WEIBULL SLOPE OF FORMING: THICKNESS SETS IT, AREA DOES NOT

Forming is modelled here as the completion of a column of defects through an oxide film. The example is a model of an HfO₂ film of thickness d = 5 nm in a square device of edge L₂ = 100 nm. Its numbers are results of the model, not measured properties of HfO₂.

MODEL AND CONVENTIONS

"Device" means the whole memory cell. "Cell" means one small cube of the grid into which the oxide is divided.

• The cube edge is a = 1 nm (assumed). A column has n = d/a cells, and a device of edge L has N = (L/a)² columns.
• A constant forming voltage is applied from t = 0. By time t each cell is defective with probability p = (t/τ)^α, for 0 ≤ t ≤ τ. The values α = 0.4 and τ = 1 s are assumed.
• Cells become defective independently and stay defective.
• A device forms as soon as all n cells of at least one column are defective. Paths that change column are not counted.

F(t) is the fraction of devices formed by time t. A Weibull law reads

F = 1 − exp[−(t/T)^β],

where β is the slope and T, also called t63, is the time at which F = 1 − 1/e. On a Weibull plot, W = ln[−ln(1 − F)] is drawn against ln t, and the law is a straight line of slope β.

THE QUESTION

A test device has the same film but an edge of L₁ = 50 nm. Starting from its Weibull law, find the slope for the 100 nm device and the time t_q by which a fraction q = 0.01 of such devices has formed.

WRONG ATTEMPT (DO NOT USE)

Subscript 1 marks the test device, subscript 2 the larger device.

Line 1. The test device has N₁ = 2500 columns. Its law is 1 − F₁ = exp[−(t/T₁)^β], with β = αn = 2.0 and T₁ = τ N₁^(−1/β) = 20 ms.

Line 2. The larger device consists of r = (L₂/L₁)² = 4 test areas. It stays unformed if all of them stay unformed, so 1 − F₂ = (1 − F₁)^r.

Line 3. Therefore 1 − F₂ = exp[−(t/T₁)^(rβ)].

Line 4. The slope has grown with the electrode area to rβ = 8.0, and t63 has stayed at 20 ms. Solving F₂ = q gives

t_q = T₁ [−ln(1 − q)]^(1/(rβ)) = 11.3 ms.

This is the wrong answer.

THE SYMPTOM

Compare the two devices at t = 5 ms, which is earlier than T₁.

• Test device, from line 1: F₁ = 0.0606.
• Larger device, from line 3: F₂ = 1.53 × 10⁻⁵.

The larger device appears less likely to have formed. That is impossible: it contains 4 test areas and forms as soon as any one of them does, so F₂ cannot be smaller than F₁.

The contradiction is not special to this time. Put u = (t/T₁)^β. For 0 < t < T₁ we have 0 < u < 1, and since r > 1, u^r < u. Line 3 therefore gives F₂ < F₁ at every such time.

THE FAULTY LINE

Line 3 is at fault. Line 2 raises an exponential to the power r, which multiplies its exponent by r:

(e^(−u))^r = e^(−ru), not e^(−u^r).

The area ratio belongs in front of (t/T₁)^β as a factor. Line 3 moved it into the power of t, and so turned an area effect into a change of slope.

THE MENDED DERIVATION

Step 1: one column. All n cells must be defective. They are independent, so the probability that the column is complete by time t is

y = p^n = (t/τ)^(αn).

At fixed α, the power of t is proportional to the number of cells across the thickness.

Step 2: one device. It is unformed if none of its N columns is complete:

1 − F = (1 − y)^N, so F = 1 − (1 − p^n)^N.

Step 3: the Weibull limit. Set β = αn and T = τ N^(−1/β), and measure time as t = xT. Then y = x^β/N. For fixed x and N → ∞,

(1 − x^β/N)^N → exp(−x^β).

Hence, for many columns and y ≪ 1,

F = 1 − exp[−(t/T)^β], with β = αn and T = t63 = τ N^(−1/(αn)).

This also justifies line 1 of the attempt.

Step 4: the slope before the limit. Step 2 gives

W = ln N + ln[−ln(1 − y)].

N enters as an added constant, and y does not contain N. Differentiating with respect to ln t gives

dW/d(ln t) = αn · y / [−(1 − y) ln(1 − y)].

At a given time this slope is the same for every electrode area, even without the Weibull limit. The factor after αn tends to 1 as y → 0. At t = T, where y = 1/N, it exceeds 1 by 5.0 × 10⁻⁵ for the 100 nm device.

Step 5: scaling from the test device. The thickness is unchanged, so β is unchanged. The number of columns grows by the factor r, so

T₂ = T₁ r^(−1/β).

Solving F₂ = q gives t_q = T₂ [−ln(1 − q)]^(1/β).

THE NUMBERS FOR THE MODEL DEVICE

With n = 5 and N₂ = 10000:

Slope
  wrong: 8.0
  right: 2.0

t63
  wrong: 20 ms
  right: 10 ms

Time t_q for the formed fraction q = 0.01
  wrong: 11.3 ms
  right: 1.00 ms

Fraction formed by 5 ms
  wrong: 1.53 × 10⁻⁵
  right: 0.221

The right fraction at 5 ms is larger than the test device's 0.0606, so the contradiction has gone.

SIZE OF THE ERROR

The slope is too large by the factor r = 4. The time t_q is too long by a factor of 11.2.

Suppose you apply the forming voltage for the wrong t_q of 11.3 ms and expect a fraction 0.01 of the devices to form. In the model, the fraction that forms is 0.718.

WHAT AREA AND THICKNESS DO ON THE PLOT

Area: multiplying it by r adds ln r to W at every time. Here the line moves up by 1.39 and stays parallel to itself. Its crossing with W = 0, which marks t63, moves to an earlier time.

Time t, entered as ln(t/T₁) with T₁ = 20 ms, is varied in the plot of W for the test device (edge 50 nm) and the larger device (edge 100 nm), with d = 5 nm, a = 1 nm, α = 0.4 and τ = 1 s held fixed. The right line for the larger device lies above the test line and parallel to it. The wrong line is steeper, crosses W = 0 at the same time as the test line, and lies below it at every earlier time shown.

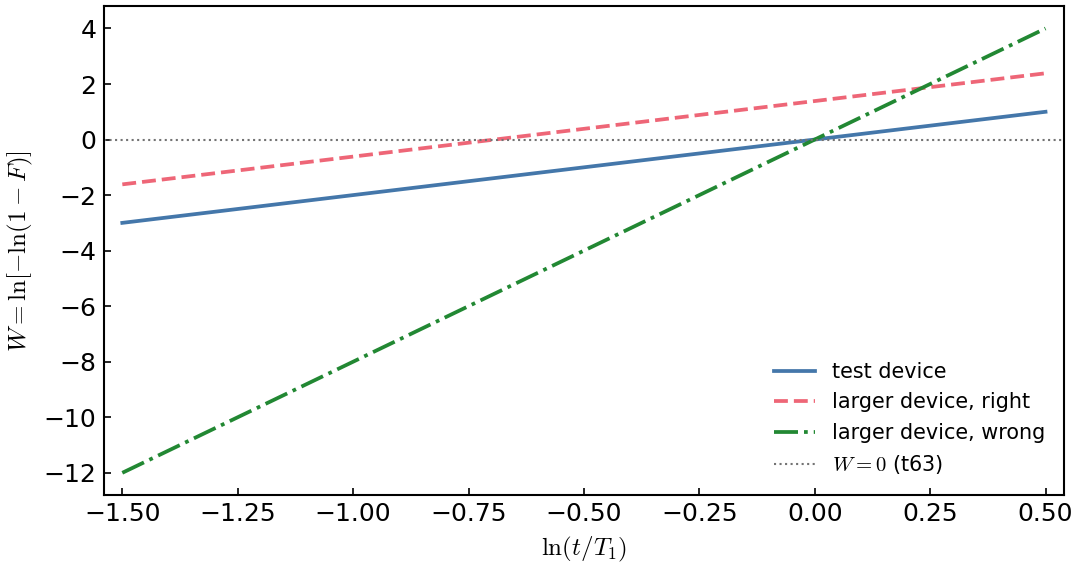

Thickness: β = αd/a, so each further layer of cells adds α to the slope. With α, a and τ held fixed, going from 5 to 6 layers changes the slope from 2.0 to 2.4.

To check your own scaling, compare F for a device and for a part of it at the same time. If the part has the larger F, there is an error in the scaling or in the numbers.